# The Bloch identity and the Debye–Waller factor

## Premises and conventions

A crystal consists of identical atoms of mass $M$. Atom $j$ is at $\mathbf R_j+\mathbf u_j$, where $\mathbf R_j$ is its equilibrium site and $\mathbf u_j$ its displacement. We use three premises.

1. **Harmonic forces.** The potential energy is a quadratic form in the displacements. The force constants and the sites do not depend on temperature.
2. **Thermal equilibrium.** Angle brackets denote the canonical average at temperature $T$. It is the quantum average unless it is called classical.
3. **Kinematic scattering.** An X-ray photon is scattered once. Each atom carries a rigid spherical electron cloud with a temperature-independent form factor $f(Q)$. The detector accepts all energy transfers to the vibrations. These are taken as small against the photon energy, so the incident and scattered wave vectors $\mathbf k$ and $\mathbf k'$ both have length $2\pi/\lambda$.

For a scattering angle $2\theta$, the scattering vector $\mathbf Q=\mathbf k-\mathbf k'$ has length

$$Q=\frac{4\pi\sin\theta}{\lambda}. \tag{1}$$

The amplitude and the intensity scattered by $N$ atoms, in units of those of one free electron, are

$$A=f\sum_{j=1}^{N}e^{i\mathbf Q\cdot\mathbf R_j}\,e^{i\mathbf Q\cdot\mathbf u_j},\qquad I=\langle A^\dagger A\rangle . \tag{2}$$

Temperature therefore enters through averages of phase factors whose exponents are linear in the displacements.

## Problem 1. One classical oscillator

An oscillator has the energy $H=p^2/2M+M\omega^2x^2/2$. For $X=cx$ with a real constant $c$, find the classical average $\langle e^{iX}\rangle$ and express it through $\langle X^2\rangle$.

### Solution

The Boltzmann weight is a product of a function of $p$ and a function of $x$, so the momentum integral cancels against the normalisation. The remaining distribution is a Gaussian,

$$P(x)=\frac{e^{-x^2/2v}}{\sqrt{2\pi v}},\qquad v=\langle x^2\rangle=\frac{k_BT}{M\omega^2}.$$

Completing the square in the exponent gives

$$icx-\frac{x^2}{2v}=-\frac{(x-icv)^2}{2v}-\frac{c^2v}{2}.$$

The Gaussian is an entire function that decays at both ends of any strip parallel to the real axis. By Cauchy's theorem the shift by $icv$ leaves its integral unchanged, and

$$\langle e^{iX}\rangle=e^{-c^2v/2}=e^{-\langle X^2\rangle/2}. \tag{3}$$

No expansion in $X$ was made, so (3) holds for phase excursions of any size.

## Problem 2. One quantum oscillator

Write $x=\sqrt{\hbar/2M\omega}\,(b+b^\dagger)$ with $[b,b^\dagger]=1$. Then $X=cx=\gamma(b+b^\dagger)$, where $\gamma=c\sqrt{\hbar/2M\omega}$.

(a) Find the thermal averages $\langle b^{\dagger m}b^m\rangle$ and $\langle x^2\rangle$.

(b) Show that (3) holds for the quantum average.

(c) Decide whether (3) holds in the pure state $|1\rangle$.

### Solution

(a) The level $n$ has the probability $(1-z)z^n$, with $z=e^{-\hbar\omega/k_BT}$. The operator $b^{\dagger m}b^m$ has the eigenvalue $n(n-1)\cdots(n-m+1)$ in that level. The same product arises when $z^n$ is differentiated $m$ times, so the geometric series gives

$$\langle b^{\dagger m}b^m\rangle=(1-z)\,z^m\frac{d^m}{dz^m}\frac{1}{1-z}=m!\,\bar n^m,\qquad \bar n=\frac{z}{1-z}. \tag{4}$$

The thermal density matrix is diagonal in $n$. Products with unequal numbers of $b$ and $b^\dagger$ therefore average to zero, and $\langle X^2\rangle=\gamma^2\langle bb^\dagger+b^\dagger b\rangle=\gamma^2(2\bar n+1)$. Since $2\bar n+1=\coth(\hbar\omega/2k_BT)$,

$$\langle x^2\rangle=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}. \tag{5}$$

(b) If the commutator of two operators $U$ and $V$ is a number, the Baker–Campbell–Hausdorff formula reads $e^{U+V}=e^Ue^Ve^{-[U,V]/2}$. For $U=i\gamma b^\dagger$ and $V=i\gamma b$ the commutator is $[U,V]=\gamma^2$, so

$$e^{iX}=e^{-\gamma^2/2}\,e^{i\gamma b^\dagger}e^{i\gamma b}.$$

Expand both operator exponentials, keep the terms with equal powers and insert (4):

$$\langle e^{iX}\rangle=e^{-\gamma^2/2}\sum_{m=0}^{\infty}\frac{(-\gamma^2)^m}{(m!)^2}\,m!\,\bar n^m=e^{-\gamma^2(\bar n+1/2)}=e^{-\langle X^2\rangle/2}.$$

This is the **Bloch identity** for one mode. The quantum and classical results have the same form and differ in the variance. Equation (5) tends to $k_BT/M\omega^2$ for $k_BT\gg\hbar\omega$ and to the zero-point value $\hbar/2M\omega$ as $T\to0$.

(c) In the state $|1\rangle$ the series ends after $m=1$, which gives

$$\langle1|e^{iX}|1\rangle=(1-\gamma^2)\,e^{-\gamma^2/2}.$$

In the same state $\langle1|X^2|1\rangle=3\gamma^2$, so the right side of (3) would be $e^{-3\gamma^2/2}$. At $\gamma=1$ the first expression vanishes and the second does not. Harmonic forces by themselves thus do not imply the identity: the proof also uses the thermal populations.

## Problem 3. All the modes of a crystal

Take a stable harmonic crystal of $N_0$ atoms with periodic boundary conditions and a fixed centre of mass. Show that the Bloch identity holds for any real linear combination of the displacements. Then write $\langle e^{i\mathbf Q\cdot\mathbf u_j}\rangle$ in terms of $\sin\theta/\lambda$.

### Solution

The force-constant matrix is real and symmetric, so it has real orthonormal eigenvectors $\mathbf e_{js}$, labelled by the mode index $s$. Fixing the centre of mass removes the three uniform translations, and stability means that the other modes have $\omega_s>0$. In normal coordinates $x_s$,

$$\mathbf u_j=\sum_s\mathbf e_{js}x_s,\qquad \sum_j|\mathbf e_{js}|^2=1,\qquad H=\sum_s\left(\frac{p_s^2}{2M}+\frac{M\omega_s^2x_s^2}{2}\right). \tag{6}$$

Any real linear combination of displacements has the form $X=\sum_sc_sx_s$. Operators of different modes commute and the thermal state is a product over modes. The average of $e^{iX}$ therefore factorises, and Problem 1 or Problem 2 applies to each factor:

$$\langle e^{iX}\rangle=\prod_s\langle e^{ic_sx_s}\rangle=\exp\Big(-\frac12\sum_sc_s^2\langle x_s^2\rangle\Big).$$

Different modes are independent and have zero mean, so $\langle x_sx_{s'}\rangle=0$ for $s\ne s'$. The sum in the exponent is then $\langle X^2\rangle$, and

$$\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2} \tag{7}$$

holds for the whole crystal, quantum or classical.

Now choose $X=\mathbf Q\cdot\mathbf u_j=Qu_Q$, where $u_Q$ is the component of $\mathbf u_j$ along $\mathbf Q$. This gives

$$\langle e^{i\mathbf Q\cdot\mathbf u_j}\rangle=e^{-W_j},\qquad W_j=\tfrac12\langle(\mathbf Q\cdot\mathbf u_j)^2\rangle=\tfrac12Q^2\langle u_Q^2\rangle . \tag{8}$$

Inserting (1) and dropping the atom index,

$$W=B\,\frac{\sin^2\theta}{\lambda^2},\qquad B=8\pi^2\langle u_Q^2\rangle . \tag{9}$$

The left side of (8) is the Fourier transform of the probability density of $\mathbf u_j$. That transform is a Gaussian in $\mathbf Q$, so the density is a Gaussian in $\mathbf u_j$ at every temperature, including $T=0$.

## Problem 4. Bragg and diffuse intensity

Let $N_0\to\infty$, and let the $N$ scattering atoms be a block within this infinite crystal. Suppose that the primitive cell holds a finite number of atoms and that all atoms have the same finite $W$.

(a) Split $I$ into a part proportional to the intensity $I_0$ of the motionless crystal and a remainder $I_D$.

(b) Show that $I_D/N^2\to0$ as the block grows.

### Solution

(a) Displacements commute with one another, so the phase factors of two atoms in (2) combine into one exponential. Apply (7) with $X=\mathbf Q\cdot(\mathbf u_j-\mathbf u_{j'})$. Its variance is

$$\langle X^2\rangle=4W-2K_{jj'},\qquad K_{jj'}=\langle(\mathbf Q\cdot\mathbf u_j)(\mathbf Q\cdot\mathbf u_{j'})\rangle .$$

The intensity becomes

$$I=|f|^2e^{-2W}\sum_{j,j'}e^{i\mathbf Q\cdot(\mathbf R_j-\mathbf R_{j'})}\,e^{K_{jj'}}.$$

Writing $e^K=1+(e^K-1)$ splits it into $I=I_B+I_D$, with

$$I_B=e^{-2W}I_0,\qquad I_0=\Big|f\sum_je^{i\mathbf Q\cdot\mathbf R_j}\Big|^2, \tag{10}$$

$$I_D=|f|^2e^{-2W}\sum_{j,j'}e^{i\mathbf Q\cdot(\mathbf R_j-\mathbf R_{j'})}\left(e^{K_{jj'}}-1\right). \tag{11}$$

By (8), the Bragg part $I_B$ equals $|\langle A\rangle|^2$. The mean amplitude carries the factor $e^{-W}$, and its square carries $e^{-2W}$, which we call the **Debye–Waller factor**. The diffuse part $I_D=\langle A^\dagger A\rangle-|\langle A\rangle|^2$ is the variance of the amplitude and cannot be negative. The correlations between different atoms are contained in $I_D$, so (10) does not require the atoms to move independently.

(b) The Cauchy–Schwarz inequality gives $|K_{jj'}|\le2W$. Together with $|e^K-1|\le|K|e^{|K|}$, this bounds (11) by

$$I_D\le|f|^2\sum_{j,j'}|K_{jj'}|.$$

In a periodic crystal the modes can be labelled by a wave vector $\boldsymbol\kappa$ in the Brillouin zone. The correlation is then a Fourier integral,

$$K_{jj'}=\int_{\mathrm{BZ}}d^3\kappa\;S(\boldsymbol\kappa)\,e^{i\boldsymbol\kappa\cdot(\mathbf R_j-\mathbf R_{j'})},$$

with one function $S$ for each pair of sublattices. For a sublattice paired with itself, $S$ is non-negative and integrates to $2W$. For two different sublattices, the Cauchy–Schwarz inequality bounds $|S|$ by the mean of their two non-negative functions. Each $S$ is thus absolutely integrable, and by the Riemann–Lebesgue lemma $K_{jj'}\to0$ at large separation.

For any $\varepsilon>0$, an atom therefore has at most a finite number $N_\varepsilon$ of partners with $|K_{jj'}|>\varepsilon$. It follows that

$$\frac{I_D}{N^2}\le|f|^2\left(\varepsilon+\frac{2WN_\varepsilon}{N}\right).$$

Taking first $N\to\infty$ and then $\varepsilon\to0$ proves the claim.

## Problem 5. Peak height and width in the diamond structure

The diamond structure is a face-centred cubic lattice of cube edge $a$ with atoms at $(0,0,0)$ and $(a/4)(1,1,1)$. Let the force constants have the symmetry of this structure.

(a) Show that $B$ is the same for all atoms and all directions of $\mathbf Q$.

(b) Find the structure factors of the 220 and 660 reflections.

(c) For a cubic block of $\nu^3$ cells, find the shape of these peaks at large $\nu$.

### Solution

(a) The tensor $\langle u_\alpha u_\beta\rangle$ of an atom is invariant under the symmetry of its site. The twofold rotations about the cube axes make the off-diagonal elements vanish. The threefold rotation about a body diagonal makes the diagonal elements equal. Inversion through the midpoint of a bond exchanges the two sublattices and leaves a second-rank tensor unchanged. Every atom thus has

$$\langle u_\alpha u_\beta\rangle=\sigma^2\delta_{\alpha\beta},\qquad \langle u_Q^2\rangle=\sigma^2,\qquad B=8\pi^2\sigma^2 .$$

The full mean square displacement is $\langle|\mathbf u|^2\rangle=3\sigma^2$, so in terms of that quantity $B=(8\pi^2/3)\langle|\mathbf u|^2\rangle$.

(b) The structure factor $F(\mathbf Q)$ is the sum of $fe^{i\mathbf Q\cdot\mathbf R}$ over the eight sites of one cubic cell. At $\mathbf G=(2\pi/a)(h,k,l)$, with integer indices, it factorises into a lattice part and a basis part:

$$F_{hkl}=f\left[1+(-1)^{h+k}+(-1)^{k+l}+(-1)^{h+l}\right]\left[1+i^{\,h+k+l}\right].$$

For 220 and 660 all indices are even and $h+k+l$ is a multiple of 4. Hence $F=8f$ for both, with $f$ taken at the respective $G$.

(c) The sum over cells is a product of three geometric series, so

$$I_0=|F(\mathbf Q)|^2\prod_{\alpha=x,y,z}\frac{\sin^2(\nu aQ_\alpha/2)}{\sin^2(aQ_\alpha/2)} .$$

Put $\mathbf Q=\mathbf G+\mathbf q$ and $\xi_\alpha=\nu aq_\alpha/2$, and let $\nu\to\infty$ at fixed $\xi_\alpha$. Then $\mathbf q\to0$, so $F$ and $W$ tend to their values at $\mathbf G$, while each ratio of squared sines divided by $\nu^2$ tends to $(\sin\xi_\alpha/\xi_\alpha)^2$. With $N=8\nu^3$, and with $I_D/N^2\to0$ from Problem 4,

$$\frac{I}{N^2}\to|f(G)|^2\,e^{-2W(G)}\prod_\alpha\left(\frac{\sin\xi_\alpha}{\xi_\alpha}\right)^2 . \tag{12}$$

The function $(\sin\xi/\xi)^2$ falls to $1/2$ at $\xi_{1/2}$ = 1.392. The full width at half maximum along a cube axis is therefore

$$\Delta q=\frac{4\xi_{1/2}}{\nu a}. \tag{13}$$

Temperature appears in (12) as an overall factor and is absent from (13). **The Bragg peak keeps its position and its width, while its height and its area are multiplied by $e^{-2W}$.**

## Problem 6. The mean square displacement

(a) For the diamond structure, express $\sigma^2$ through the density of modes $g(\omega)$, normalised to $\int g\,d\omega=1$.

(b) Evaluate it in the Debye model, defined by $g=3\omega^2/\omega_D^3$ for $\omega\le\omega_D$ and $g=0$ above, with $\hbar\omega_D=k_B\Theta$.

(c) Find the limits at low and high temperature.

### Solution

(a) Since $\sigma^2$ is the same for all atoms and axes, it equals its own average over the $3N_0$ displacement components. The normalisation in (6) then removes the eigenvectors:

$$\sigma^2=\frac{1}{3N_0}\sum_j\langle|\mathbf u_j|^2\rangle=\frac{1}{3N_0}\sum_s\langle x_s^2\rangle .$$

With (5), and for $N_0\to\infty$,

$$\sigma^2=\frac{\hbar}{2M}\int_0^\infty\frac{g(\omega)}{\omega}\coth\frac{\hbar\omega}{2k_BT}\,d\omega . \tag{14}$$

(b) At $T>0$ the integrand behaves as $g(\omega)/\omega^2$ for small $\omega$. The Debye spectrum makes this a constant, so $W$ is finite, as Problem 4 requires. Substitute $t=\hbar\omega/k_BT$, define $y=\Theta/T$, and use $\coth(t/2)=1+2/(e^t-1)$:

$$\sigma^2=\frac{3\hbar^2T^2}{2Mk_B\Theta^3}\int_0^y\left(t+\frac{2t}{e^t-1}\right)dt .$$

The first term integrates to $y^2/2$, and the result is

$$\sigma^2=\frac{3\hbar^2T}{Mk_B\Theta^2}\left[\varphi(y)+\frac y4\right],\qquad \varphi(y)=\frac1y\int_0^y\frac{t\,dt}{e^t-1}. \tag{15}$$

(c) As $T\to0$ the integral in $\varphi$ stays bounded, so the term with $\varphi$ vanishes as $T^2$. The term with $y/4$ is independent of temperature and is the zero-point contribution,

$$\sigma_0^2=\frac{3\hbar^2}{4Mk_B\Theta}. \tag{16}$$

For high temperature, the bracket in (15) is the mean of $(t/2)\coth(t/2)=1+t^2/12+\dots$ over $0\le t\le y$. It equals $1+y^2/36+\dots$, and the leading term gives the classical result

$$\sigma_{\mathrm{cl}}^2=\frac{3\hbar^2T}{Mk_B\Theta^2}=\frac{3k_BT}{M\omega_D^2}. \tag{17}$$

Because $(t/2)\coth(t/2)>1$ for $t>0$, the quantum variance exceeds the classical one at every finite temperature.

## Problem 7. Silicon 220 and 660 with Mo Kα

Model silicon as a diamond-structure crystal with a Debye spectrum. Take $M$ = 28.09 amu and the compiled Debye temperature $\Theta$ = 645 K (Råsander 2015), used at all temperatures. The cube edge is an assumed round value, $a$ = 5.4 Å, and the Mo Kα radiation is represented by a single assumed wavelength, $\lambda$ = 0.71 Å. The results below are those of this model.

(a) Find the Bragg angles of 220 and 660.

(b) Find $B$ and the two Debye–Waller factors at 300 K, and compare with classical statistics.

(c) Tabulate the factors for $T\to0$, 100 K, 300 K and 600 K.

### Solution

(a) Setting $Q=G$ in (1) gives

$$\frac{\sin\theta}{\lambda}=\frac{\sqrt{h^2+k^2+l^2}}{2a}. \tag{18}$$

For 220 this is 0.262 Å⁻¹, so $\theta$ = 10.7°. For 660 it is 0.786 Å⁻¹, so $\theta$ = 33.9°.

Equations (9) and (18) combine to

$$2W=\frac{B\,(h^2+k^2+l^2)}{2a^2}.$$

The wavelength sets the angle of a reflection but cancels from its Debye–Waller factor. The indices of 660 are three times those of 220, so

$$W_{660}=9W_{220},\qquad e^{-2W_{660}}=\left(e^{-2W_{220}}\right)^9 . \tag{19}$$

This relation is independent of $a$ and of the vibrational spectrum.

(b) At 300 K we have $y$ = 2.15 and $\varphi(y)$ = 0.585, so the bracket in (15) is 1.123. The prefactor is $\sigma_{\mathrm{cl}}^2$ = 0.00374 Å². Their product is $\sigma^2$ = 0.00419 Å², which gives $B$ = 0.331 Å².

For 220 the exponent is $2W$ = 0.0454, and the Bragg intensity is multiplied by **0.956**. For 660 it is $2W$ = 0.409, and the intensity is multiplied by **0.664**.

Classical statistics, with (17) in place of (15), gives $B$ = 0.295 Å² and factors of 0.960 for 220 and 0.695 for 660. Both are larger than the quantum factors, as Problem 6(c) requires.

(c) Equation (16) gives the first row, and (15) gives the others.

| $T$ (K) | $\sigma$ (Å) | $B$ (Å²) | $e^{-2W}$, 220 | $e^{-2W}$, 660 |
|---|---|---|---|---|
| 0 | 0.0448 | 0.159 | 0.978 | 0.822 |
| 100 | 0.0482 | 0.183 | 0.975 | 0.797 |
| 300 | 0.0648 | 0.331 | 0.956 | 0.664 |
| 600 | 0.0878 | 0.609 | 0.920 | 0.472 |

Cooling does not restore the intensity of the motionless crystal. As $T\to0$, zero-point motion still removes 2.2 % of the 220 intensity and 18 % of the 660 intensity.

The quantum curves of $e^{-2W}$ against $T$, from (15), level off below 1 on cooling, while the classical curves, from (17), rise to 1. Both are drawn for 220 and 660 with $\Theta$ = 645 K and $a$ = 5.4 Å held fixed. On warming, each quantum curve approaches its classical one from below, and 660 falls much faster than 220 because its exponent is nine times as large.

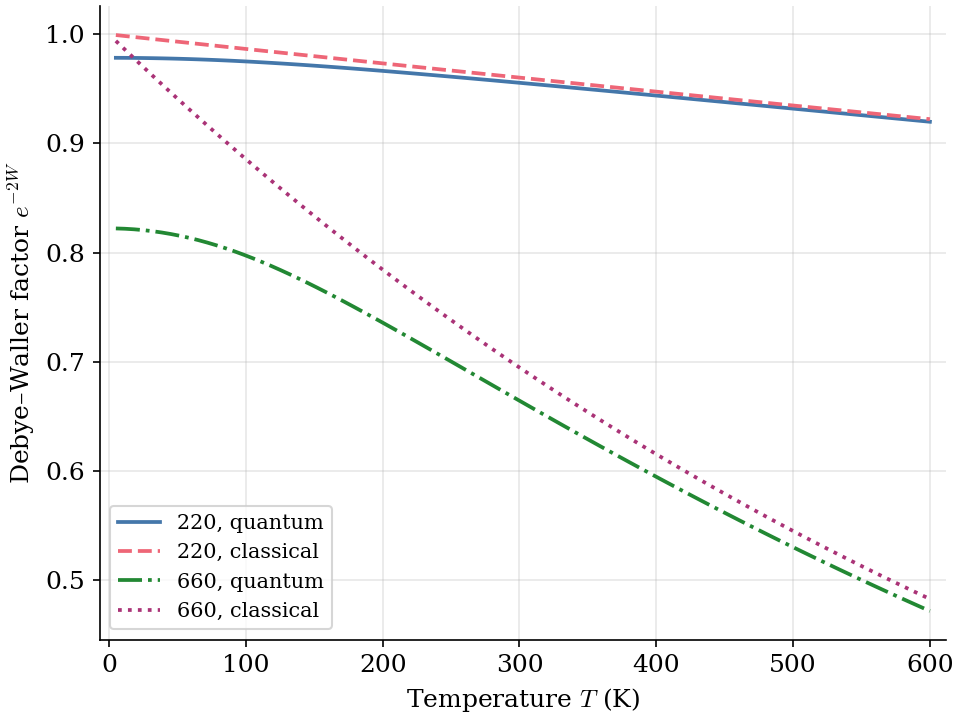

## Problem 8. What the two reflections show on warming

Keep the model of Problem 7.

(a) For a block with $\nu$ = 2000, find the width of the 660 peak along the $x$ axis. How much does $2W$ change between the centre and a half-maximum point at 300 K?

(b) In a made-up measurement, the Bragg part of the 660 intensity at $T_2$ = 300 K is $r$ = 0.80 times that at $T_1$ = 100 K, with a relative uncertainty $\delta r/r$ = 0.01. Find $\Delta B=B(T_2)-B(T_1)$ and compare it with the model. Would a 220 measurement of the same relative uncertainty resolve the difference?

### Solution

(a) Equation (13) gives $\Delta q$ = 0.00515 nm⁻¹, for both reflections and at every temperature in the table. At $\mathbf Q=\mathbf G+q\,\hat{\mathbf x}$, the exponent $2W=\sigma^2Q^2$ differs from its central value by

$$\delta(2W)=\sigma^2\left(2G_xq+q^2\right).$$

With $G_x=12\pi/a$ and $q=\Delta q/2$ this is 1.5 × 10⁻⁵, against a central value of 0.409. Between the centre and the half-maximum point the Debye–Waller factor thus changes by a fraction 1.5 × 10⁻⁵, while the peak as a whole is lowered by 34 %.

(b) By premises 1 and 3, $I_0$ is the same at both temperatures and cancels from the ratio. Equations (9) and (10) give

$$r=\exp\left(-2\,\Delta B\,\frac{\sin^2\theta}{\lambda^2}\right),\qquad \Delta B=-\frac{\lambda^2\ln r}{2\sin^2\theta}.$$

This step does not use the Debye spectrum, and the zero-point part of $B$ cancels from $\Delta B$. To first order in $\delta r$, the uncertainty is

$$\delta(\Delta B)=\frac{\lambda^2}{2\sin^2\theta}\,\frac{\delta r}{r}.$$

The reading gives $\Delta B$ = 0.181 ± 0.008 Å². The model gives $\Delta B$ = 0.148 Å², which corresponds to $r$ = 0.833. The made-up reading exceeds the model's $\Delta B$ by 0.033 Å², more than three times its uncertainty.

By (19), the same $\Delta B$ would give a 220 ratio of $r^{1/9}$ = 0.976. The uncertainty of $\Delta B$ from that reflection would be nine times as large, 0.073 Å², which exceeds the difference. At equal relative uncertainty in the intensity ratio, 660 resolves the difference and 220 does not.